# Spin-orbit interaction as a double tensor

## Statement

Let $\mathbf l_i,\mathbf s_i$ be in units of $\hbar$, let $\zeta>0$, and couple $S$ and $L$ in that order to $J$. Labels separating repeated terms are suppressed. Define $V^{11}_{qp}=\sum_i s_{i,q}u_{i,p}$ with $\langle l\|u^1\|l\rangle=1$, and reduced elements by

$$\langle jm|T^k_q|j'm'\rangle=(-1)^{j-m}\begin{pmatrix}j&k&j'\\-m&q&m'\end{pmatrix}\langle j\|T^k\|j'\rangle ,$$

applied to spin and orbit separately. Then $H=\zeta\sum_i\mathbf l_i\cdot\mathbf s_i$ has the elements

$$\langle l^nSLJ|H|l^nS'L'J\rangle=\zeta(-1)^{S'+L+J}\begin{Bmatrix}J&L&S\\1&S'&L'\end{Bmatrix}\sqrt{l(l+1)(2l+1)}\,\langle SL\|V^{11}\|S'L'\rangle .$$

They vanish unless $\Delta S,\Delta L\in\{0,\pm1\}$, and also if $S=S'=0$ or $L=L'=0$.

To first order, a term with $S,L>0$ obeys $E(J)-E(J-1)=\lambda J$. For Hund terms $\lambda=+\zeta/2S$ below half filling and $-\zeta/2S$ above it. For Fe$^{2+}$, $3d^6\,{}^5D$, this gives $\lambda=-\zeta/4$.

## Wrong attempt

**This attempt is wrong.** For ${}^5D$, write

$$H=\zeta\sum_i\mathbf l_i\cdot\mathbf s_i=\zeta\,\mathbf L\cdot\mathbf S,\qquad E(J)=\tfrac{\zeta}{2}[J(J+1)-12].$$

Hence $E(0)=-6\zeta$ is lowest and $E(4)=4\zeta$ highest.

**Symptom.** For one $d$ electron, $\mathbf l\cdot\mathbf s$ has the eigenvalues $-3/2$ (fourfold) and $1$ (sixfold). By the Pauli principle, six electrons cannot have a mean energy $\langle H\rangle$ below $[4(-3/2)+2]\zeta=-4\zeta$. The value $-6\zeta$ violates this bound.

**Faulty line.** The second equality in $H$ sets $\lambda=\zeta$. But $\mathbf L\cdot\mathbf S=\sum_{i,j}\mathbf l_i\cdot\mathbf s_j$ also contains the terms $i\ne j$.

## Mended derivation

Since $\langle l\|l^1\|l\rangle=\sqrt{l(l+1)(2l+1)}$,

$$H=\zeta\sqrt{l(l+1)(2l+1)}\sum_q(-1)^qV^{11}_{q,-q}.$$

The Wigner-Eckart theorem in both spaces, followed by the recoupling formula for a scalar product, gives the stated element. The triangle conditions of the $6j$ symbol give the selection rules.

Within one term, $\mathbf S\cdot\mathbf L$ has the same dependence on $J$, so $H$ acts as $\lambda\,\mathbf S\cdot\mathbf L$ with

$$\lambda=\zeta\,\frac{\sqrt{l(l+1)(2l+1)}\,\langle SL\|V^{11}\|SL\rangle}{\sqrt{S(S+1)(2S+1)L(L+1)(2L+1)}} .$$

From $2\,\mathbf S\cdot\mathbf L=\mathbf J^2-\mathbf L^2-\mathbf S^2$,

$$E(J)=\tfrac{\lambda}{2}[J(J+1)-L(L+1)-S(S+1)],$$

and subtraction gives the interval $\lambda J$.

To fix $\lambda$, take the Hund state $M_S=S$, $M_L=L$, a single determinant. Its mean energy is $\zeta\sum_i m_im_{s,i}=\lambda LS$. Below half filling all spins are up and the sum is $L/2$. Above it, the filled spin-up half contributes zero and the spin-down electrons give $-L/2$. Hence $\lambda=\pm\zeta/2S$.

For $d^6$, the one spin-down electron has $m=2$, so $4\lambda=-\zeta$. Equivalently, $\langle{}^5D\|V^{11}\|{}^5D\rangle=-\sqrt{30}/4$.

## Size of the error

For a free-ion model with an assumed $\zeta=$ 50 meV, $\lambda=$ −12.5 meV.

| Level | Correct energy (meV) | Wrong energy (meV) | Wrong minus correct (meV) |
|---|---:|---:|---:|
| $J=4$ | −50 | 200 | 250 |
| $J=0$ | 75 | −300 | −375 |

The slip multiplies every energy by $\zeta/\lambda=-4$: it makes the total splitting four times too large and inverts the order of the levels.

Which of the wrong levels violate the Pauli bound? The plot shows $E(J)$ of ${}^5D$ for $\zeta=$ 50 meV, with the correct $\lambda=-\zeta/4$ and with the wrong $\lambda=\zeta$; only the points at integer $J$ are levels, and the curves guide the eye. The wrong levels $J=0$ and $J=1$ lie below the bound $-4\zeta$, while all the correct ones lie above it, and the two sets agree only at $J=3$, where both energies vanish.

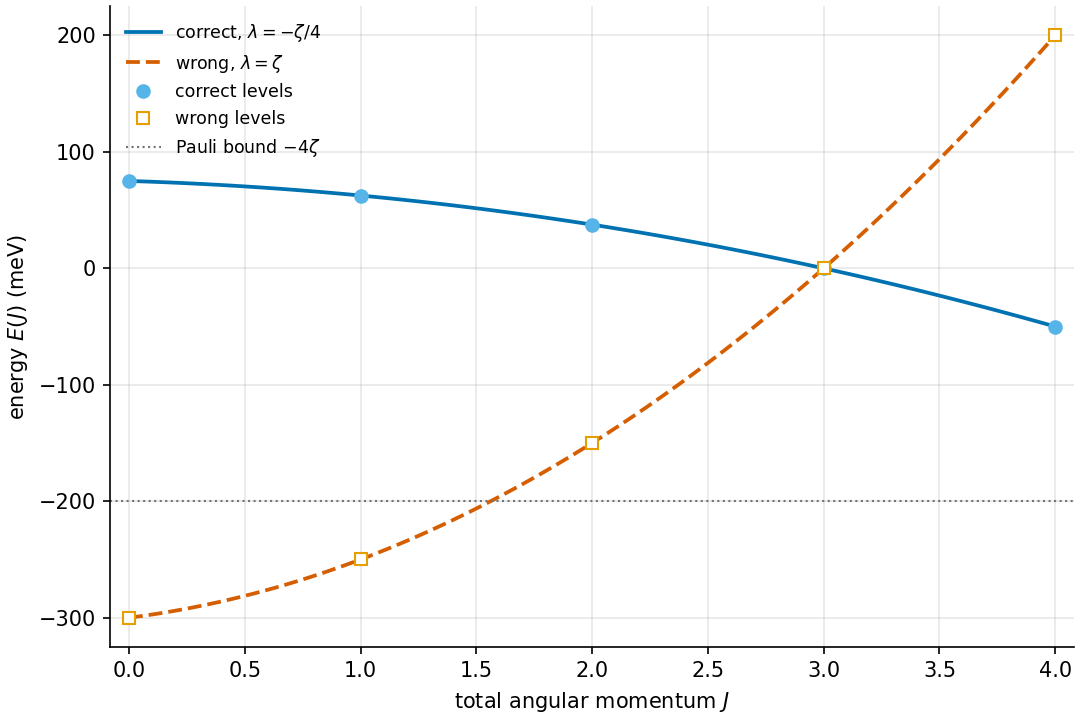

